Dear colleague,

Here is how to calculate the probability that a surface Si–H group has all its back-bonds oxidised by O atoms before it loses its hydrogen. I have cut the argument into eight problems, each followed by its solution. The last applies the result to monohydride sites on amorphous silicon.

My premises are these.

- A *site* is a silicon atom with one hydrogen atom and $m\ge 1$ back-bonds to other silicon atoms. A back-bond is either intact (Si–Si) or oxidised (Si–O–Si). It takes up at most one O atom and does not give it back. No back-bond belongs to two sites.
- While the hydrogen is present, each intact back-bond is oxidised in a short interval $dt$ with probability $a\,dt$. The rate $a$ is thus counted per bond.
- In the same interval the hydrogen is removed with probability $b\,dt$, whatever the number of oxidised back-bonds. Any event that ends the Si–H bond counts as removal, and the hydrogen is not replaced.
- The rates are positive, constant and independent of the history of the site, and events occur one at a time. At $t=0$ every site has its hydrogen and $m$ intact back-bonds.

I write $j$ for the number of intact back-bonds, $k=m-j$ for the number of oxidised ones, and

$$r=\frac{b}{a}.$$

A probability for one site is also the expected fraction of the initial number of sites. Problem 6 will let the rates vary in time, and Problem 7 will let the insertion rate differ from bond to bond.

## Problem 1. The next event

*A site has its hydrogen and $j$ intact back-bonds. How long does it wait for the next event, and with what probability is that event an insertion?*

**Solution.** The $j$ bonds together offer insertion at the rate $ja$, and removal adds the rate $b$. The probability $w_j(t)$ that nothing has happened after a time $t$ therefore obeys

$$\frac{dw_j}{dt}=-(ja+b)\,w_j,\qquad w_j(t)=e^{-(ja+b)t}.$$

The waiting time has the density $(ja+b)\,w_j(t)$ and the mean $1/(ja+b)$.

For the next event to be an insertion between $t$ and $t+dt$, the site must first wait until $t$ and then take up an O atom. This has the probability $w_j(t)\,ja\,dt$. Adding over all times gives

$$q_j=\int_0^\infty ja\,e^{-(ja+b)t}\,dt=\frac{ja}{ja+b}=\frac{j}{j+r}.\tag{1}$$

The next event is removal with the remaining probability $1-q_j=r/(j+r)$. Since $q_j$ falls as $j$ falls, each insertion makes the following one harder to win: fewer bonds compete against an unchanged rate of removal. With no intact bond left, $q_0=0$.

## Problem 2. The whole sequence

*Find the probability $P_m$ that all $m$ back-bonds are oxidised before the hydrogen is lost. Find also the probability $L_k$ that the hydrogen leaves a site with $k$ oxidised back-bonds.*

**Solution.** Full oxidation requires an insertion at $j=m$, another at $j=m-1$, and so on down to $j=1$. The rates do not depend on history, so after each insertion the site faces Problem 1 afresh with one intact bond fewer. The conditional probabilities multiply:

$$\boxed{P_m=\prod_{j=1}^{m}\frac{ja}{ja+b}=\frac{m!}{(1+r)(2+r)\cdots(m+r)}}\tag{2}$$

The two rates enter through their ratio. Repeated use of $\Gamma(z+1)=z\,\Gamma(z)$ gives the equivalent form

$$P_m=\frac{\Gamma(m+1)\,\Gamma(1+r)}{\Gamma(m+1+r)}.$$

The same reasoning, stopped after $k$ insertions, gives the probability $R_k$ that a site reaches the state $k$ with its hydrogen still in place. To lose the hydrogen in that state, the site must reach it and then undergo removal:

$$R_k=\prod_{j=m-k+1}^{m}q_j,\qquad L_k=R_k\,\frac{r}{m-k+r}.\tag{3}$$

Here $R_0=1$ and $R_m=L_m=P_m$. For $k<m$ we have $L_k=R_k-R_{k+1}$, so the sum of all the $L_k$ telescopes to 1. Every site loses its hydrogen in the end, and $P_m$ is the probability that this loss comes last in the order of events.

Neighbouring outcomes stand in the ratio

$$\frac{L_{k+1}}{L_k}=\frac{m-k}{m-k-1+r}.$$

For $r<1$ the $L_k$ therefore rise with $k$, and for $r>1$ they fall. At $r=1$ all $m+1$ outcomes are equally likely and $P_m=1/(m+1)$. You can confirm this by symmetry: the hydrogen and the $m$ bonds then react at the same rate, and each is equally likely to be the last.

## Problem 3. The populations in time

*Find the probability $p_k(t)$ that at time $t$ a site still has its hydrogen and has $k$ oxidised back-bonds. Recover $P_m$ from it.*

**Solution.** The state $k$ is fed by insertion into the state $k-1$, which has $m-k+1$ intact bonds. It is drained by insertion and by removal:

$$\frac{dp_k}{dt}=(m-k+1)\,a\,p_{k-1}-\big[(m-k)\,a+b\big]\,p_k.\tag{4}$$

We set $p_{-1}=0$ and start from $p_0(0)=1$, with the other populations zero. A single bond, taken by itself, is oxidised by the time $t$ with probability $x=1-e^{-at}$, and the hydrogen survives with probability $e^{-bt}$. Since neither rate depends on the other bonds, try

$$p_k(t)=\binom{m}{k}x^k(1-x)^{m-k}\,e^{-bt}.\tag{5}$$

This meets the initial condition. To differentiate it, use $dx/dt=a(1-x)$. The factor $x^k$ then yields the gain term of (4), because $k\binom{m}{k}=(m-k+1)\binom{m}{k-1}$. The factor $(1-x)^{m-k}$ yields $-(m-k)\,a\,p_k$, and the exponential yields $-b\,p_k$. Hence (5) solves (4).

By the binomial theorem, the total fraction of sites that still carry hydrogen is

$$S(t)=\sum_{k=0}^{m}p_k(t)=e^{-bt}.\tag{6}$$

Sites complete their oxidation with the hydrogen in place at the rate $a\,p_{m-1}$. According to (4) this equals $dp_m/dt+b\,p_m$. The fraction that has completed it by the time $t$ is thus

$$C(t)=p_m(t)+b\int_0^t p_m(t')\,dt'.\tag{7}$$

The first term counts the fully oxidised sites that still have their hydrogen, and the second those that have since lost it. As $t\to\infty$ the first term vanishes and $C$ tends to $P_m$. With the substitution $u=e^{-at}$,

$$P_m=\int_0^\infty b\,e^{-bt}\big(1-e^{-at}\big)^m dt=r\int_0^1u^{r-1}(1-u)^m\,du.\tag{8}$$

The last integral is Euler's beta integral, equal to $\Gamma(r)\,\Gamma(m+1)/\Gamma(m+1+r)$ for $r>0$. Multiplying by $r$ returns the gamma-function form of (2). You can therefore obtain $P_m$ as the area under the curve $p_m(t)$, multiplied by the decay rate of the total hydride.

## Problem 4. Bounds and limits

*Compare $P_m$ with the estimate that treats the $m$ bonds as separate contests against the hydrogen. Bound $P_m$ from both sides, and find the ratio $r$ at which half of the sites with $m=3$ complete their oxidation as hydrides.*

**Solution.** One chosen bond is oxidised before the hydrogen leaves with probability $1/(1+r)$, which is (1) with $j=1$. Expectation values add whether or not the events are independent, so the mean number of oxidised back-bonds at the moment of loss is

$$\sum_{k=0}^{m}k\,L_k=\frac{m}{1+r}.\tag{9}$$

Multiplying the single-bond probabilities would give $(1+r)^{-m}$. But $j/(j+r)>1/(1+r)$ for every $j\ge2$, so

$$P_m>(1+r)^{-m}\qquad(m\ge2).$$

Equation (8) shows the reason. It averages $x^m$ over the time of hydrogen loss, whose density is $b\,e^{-bt}$, whereas the estimate averages $x$ first and then takes the power. All the bonds compete against the same hydrogen atom, and a long-lived one gives more time to all of them at once.

For the bounds, write $1/P_m=\prod_{j=1}^m(1+r/j)$ and define $h_m=\sum_{j=1}^m 1/j$. Multiplied out, the product is $1+rh_m$ plus terms that are not negative. Each of its factors is at most $e^{r/j}$. Therefore

$$e^{-rh_m}\le P_m\le\frac{1}{1+rh_m}.\tag{10}$$

Both bounds have the same first-order expansion, so for small $r$ we have $P_m=1-rh_m+O(r^2)$. By Problem 1, $h_m/a$ is the mean time needed to oxidise all the bonds when removal is switched off. To first order, the probability of failure is $b$ times this mean time. In the opposite limit, (2) shows that $r^mP_m\to m!$ as $r\to\infty$.

Each factor in (2) decreases with $r$, so $P_m$ falls steadily from 1 to 0 and passes $1/2$ once. For $m=3$ this happens when

$$(1+r)(2+r)(3+r)=12,$$

whose positive root is $r_{1/2}$ = 0.435. With $h_3=11/6$, the bounds (10) place the root between $(6/11)\ln2$ = 0.378 and $6/11$ = 0.545, in agreement with this value.

The ratio $r$ varies along the logarithmic axis of the figure, which compares $P_3$ with the two bounds (10) and with the estimate $(1+r)^{-3}$ for separate contests. The bounds merge with the exact curve at small $r$ and still enclose it closely where it passes $1/2$, at $r_{1/2}$ = 0.435. The estimate for separate contests lies below the exact curve throughout.

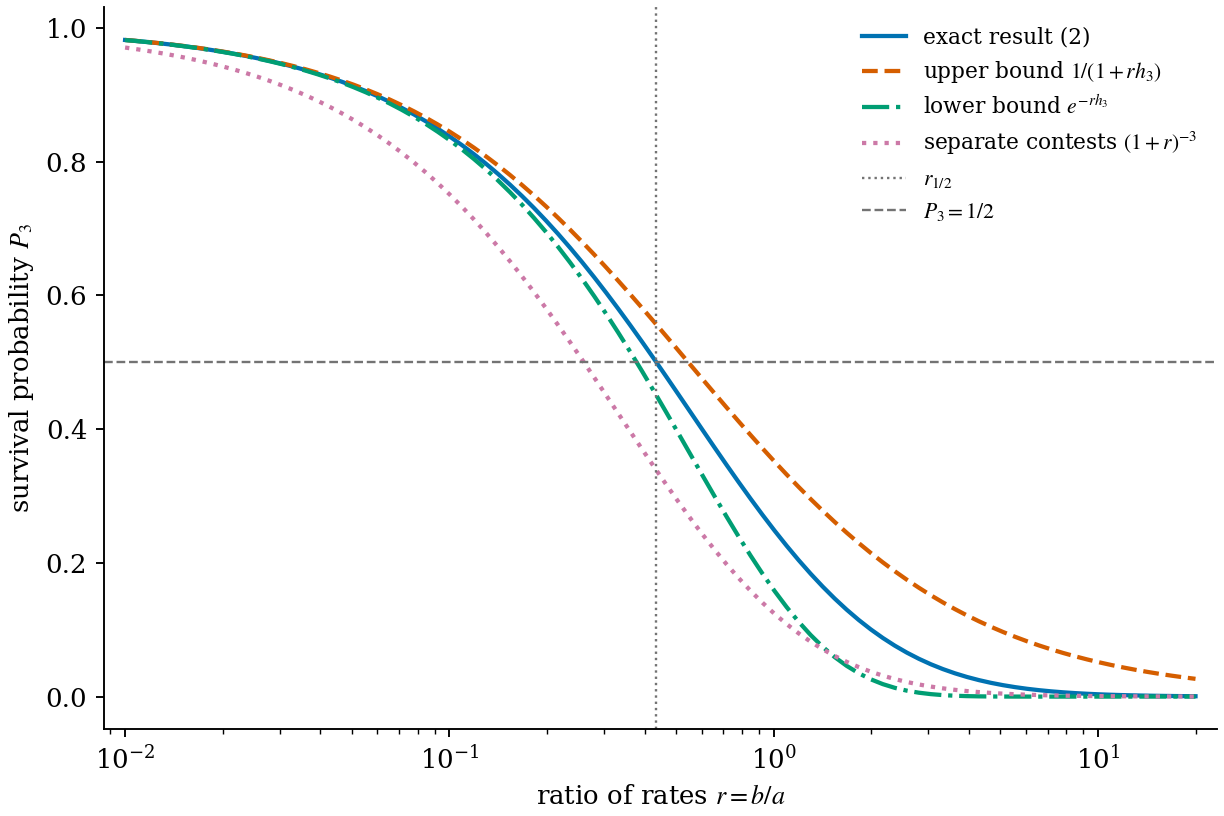

## Problem 5. When to stop the exposure

*When is each partly or fully oxidised hydride most abundant? Can the fully oxidised hydride reach the population $P_m$? How much hydrogen remains when a prescribed fraction $f$ of the surviving hydrides is fully oxidised?*

**Solution.** In terms of $u=e^{-at}$, equation (5) reads

$$p_k=\binom{m}{k}(1-u)^k\,u^{m-k+r}.$$

For $k\ge1$ this vanishes at $u=0$ and at $u=1$. Its logarithmic derivative with respect to $u$ is $-k/(1-u)+(m-k+r)/u$, which has a single zero, at $u=(m-k+r)/(m+r)$. The time and height of the maximum are

$$t_k=\frac1a\ln\frac{m+r}{m-k+r},\qquad p_k^{\max}=\binom{m}{k}\left(\frac{k}{m+r}\right)^{k}\left(\frac{m-k+r}{m+r}\right)^{m-k+r}.\tag{11}$$

The times increase with $k$, so the hydrides peak in the order of their oxidation states. For the fully oxidised one,

$$t_m=\frac1a\ln\left(1+\frac mr\right),\qquad p_m^{\max}=\left(\frac{m}{m+r}\right)^m\left(\frac{r}{m+r}\right)^r.$$

For any finite $t>0$ the integral in (7) is positive, and $C(t)$ is still rising towards $P_m$. Hence $p_m(t)<C(t)<P_m$, and in particular

$$p_m^{\max}<P_m.$$

No stopping time collects all the successful sites as hydrides, because some have already lost their hydrogen while others have yet to finish oxidising.

Among the surviving hydrides, the fully oxidised share is $p_m/S=x^m$. Setting this equal to $f$, with $0<f<1$, gives $e^{-at}=1-f^{1/m}$. The required time and the remaining hydride are

$$t_f=-\frac1a\ln\big(1-f^{1/m}\big),\qquad S(t_f)=\big(1-f^{1/m}\big)^r.\tag{12}$$

As $f$ approaches 1, the remaining hydride tends to zero, so you gain purity at the cost of hydrogen.

## Problem 6. From your readings to the ratio of rates

*Suppose both rates are proportional to the flux $\Phi(t)>0$ of O atoms, which may vary in time: $a=\sigma_a\Phi$ and $b=\sigma_b\Phi$, with constant cross-sections. Does $P_m$ depend on the flux? How can $r$ be found without knowing the flux?*

**Solution.** Introduce the fluence $D=\int_0^t\Phi\,dt'$. Dividing (4) by $\Phi$ gives

$$\frac{dp_k}{dD}=(m-k+1)\,\sigma_a\,p_{k-1}-\big[(m-k)\,\sigma_a+\sigma_b\big]\,p_k.$$

This is (4) again, with constant coefficients. Its solution is (5) with $at$ replaced by $\sigma_aD$ and $bt$ by $\sigma_bD$. Provided the fluence grows without bound, (2) holds with $r=\sigma_b/\sigma_a$. Changing the flux changes the time at which the populations peak, while the peak heights and $P_m$ stay the same.

Now take two readings after one and the same exposure: the total hydride $S$ and the unoxidised hydride $p_0$, both divided by the initial number of hydrides. From (5) and (6),

$$\ln S=-\sigma_bD,\qquad \ln\frac{p_0}{S}=-m\,\sigma_aD.$$

The fluence cancels in the quotient:

$$r=\frac{m\ln S}{\ln(p_0/S)}.\tag{13}$$

Inserting this value in (2) gives $P_m$. Under our premises (13) returns the same number at every exposure, so a second exposure gives you a test of them.

## Problem 7. Unequal back-bonds

*To represent a disordered network, let each back-bond have its own positive insertion rate $a_i$, fixed in time and drawn independently from one distribution of mean $a$. Keep $b$ common to all sites. How do the survival probability and the estimate (13) change?*

**Solution.** For given rates, the probability that the hydrogen is present and all the bonds are oxidised is $e^{-bt}\prod_{i=1}^m(1-e^{-a_it})$. The $a_i$ are independent, so the average of the product is the product of the averages. Define

$$g(t)=\big\langle e^{-a_it}\big\rangle,$$

where the brackets denote the average over the distribution. The same factorisation holds for any chosen set of oxidised bonds, so the averaged populations have the form (5) with $x$ replaced by $1-g(t)$. The total hydride is still $e^{-bt}$. The balance (7) also stands, since a fully oxidised site still loses hydrogen at the rate $b$. The averaged survival probability is therefore

$$\bar P_m=\int_0^\infty b\,e^{-bt}\,\big[1-g(t)\big]^m\,dt.\tag{14}$$

For $t>0$ the function $e^{-a_it}$ is strictly convex in $a_i$. Jensen's inequality then gives $g(t)>e^{-at}$ for any distribution of nonzero width, and comparison with (8) gives

$$\bar P_m<P_m.$$

At a fixed mean insertion rate, this kind of disorder lowers the survival probability, and (2) becomes an upper bound.

For a definite case, let the rate be $a(1+\delta)$ or $a(1-\delta)$ with equal probability, where $0<\delta<1$. Then $g=e^{-at}\cosh(\delta at)$. Expand $(1-g)^m$ in powers $g^n$, and expand each power in its exponentials $e^{-[n+(n-2l)\delta]at}$, where $l$ counts the slow bonds. Integrating (14) term by term gives

$$\bar P_m=\sum_{n=0}^{m}\binom{m}{n}\left(-\frac12\right)^{n}\sum_{l=0}^{n}\binom{n}{l}\frac{r}{r+n+(n-2l)\,\delta}.\tag{15}$$

The unoxidised share of the hydride is now $p_0/S=g^m$. If you put such readings into (13), you obtain the apparent ratio

$$r_{\mathrm{app}}(t)=\frac{bt}{-\ln g(t)}=\frac{r}{1-\dfrac{\ln\cosh(\delta at)}{at}}.\tag{16}$$

The function $\ln\cosh y$ is strictly convex and vanishes at $y=0$, so $(\ln\cosh y)/y$ increases for $y>0$, with the limits 0 and 1. Hence $r_{\mathrm{app}}$ rises from $r$ at short exposure towards $r/(1-\delta)$ at long exposure, which is the ratio for the slow bonds.

## Problem 8. O atoms on amorphous silicon

*Model a monohydride site at the surface of amorphous silicon as a silicon atom with four bonds, one to hydrogen and three to silicon, so that $m=3$. Every site receives a steady flux of 10¹⁵ O atoms per cm² per second. Take as assumed model parameters an insertion cross-section of 5 × 10⁻¹⁷ cm² per back-bond and a removal cross-section of 2 × 10⁻¹⁷ cm². Find the survival probability, the best stopping time for the fully oxidised hydride, and the exposure at which it makes up a fraction $f$ = 0.9 of the remaining hydride. Then include the disorder of the network through an assumed spread $\delta$ = 0.5.*

**Solution.** The numbers below belong to this model and its assumed parameters. The rates are $a$ = 0.0500 s⁻¹ and $b$ = 0.0200 s⁻¹, so $r$ = 0.400.

*Equal back-bonds.* By (1), the three successive insertions win with the probabilities $q_3$ = 0.882, $q_2$ = 0.833 and $q_1$ = 0.714. Their product is

$$P_3=\frac{3a}{3a+b}\cdot\frac{2a}{2a+b}\cdot\frac{a}{a+b}=\frac{6}{(1+r)(2+r)(3+r)},$$

which gives $P_3$ = **0.525**. This exceeds one half, as it must for $r<r_{1/2}$. It lies between the bounds (10), which are 0.480 and 0.577. Treating the three bonds as separate contests would give the smaller value 0.364. By (9), a site has on average 2.14 oxidised back-bonds when its hydrogen leaves.

Equations (3) and (11) give the course of the reaction:

| $k$ | Neighbours besides H | Reached as hydride, $R_k$ | H lost here, $L_k$ | Peak time in s | Peak population |
|---|---|---|---|---|---|
| 0 | 3 Si | 1 | 0.118 | 0 | 1 |
| 1 | 2 Si, 1 O | 0.882 | 0.147 | 6.97 | 0.382 |
| 2 | 1 Si, 2 O | 0.735 | 0.210 | 17.7 | 0.300 |
| 3 | 3 O | 0.525 | 0.525 | 42.8 | 0.292 |

To collect the largest amount of the fully oxidised hydride O₃Si–H, stop at 42.8 s, after a fluence of 4.28 × 10¹⁶ cm⁻². A fraction 0.425 of the initial sites then still carries hydrogen, and a fraction 0.687 of these survivors is fully oxidised. Raising that share to 0.9 takes 67.3 s according to (12), and leaves hydrogen on a fraction 0.260 of the initial sites.

*Unequal back-bonds.* With the assumed spread, the two insertion rates are 0.0750 s⁻¹ and 0.0250 s⁻¹. Equation (15) gives $\bar P_3$ = **0.443**, which is below one half, although the mean insertion rate and the removal rate are unchanged. At the stopping time found above, the population of O₃Si–H is 0.224 in place of 0.292.

The total hydride decays as $e^{-bt}$ in both versions of the model, so it cannot tell them apart, but your readings of $p_0/S$ can. With equal back-bonds, (13) returns 0.400 after both 10 s and 60 s of exposure, and a fraction 0.525 of the monohydride sites is fully oxidised before losing its hydrogen. With the assumed spread, the same two exposures return 0.426 and 0.560 according to (16), and that fraction is 0.443.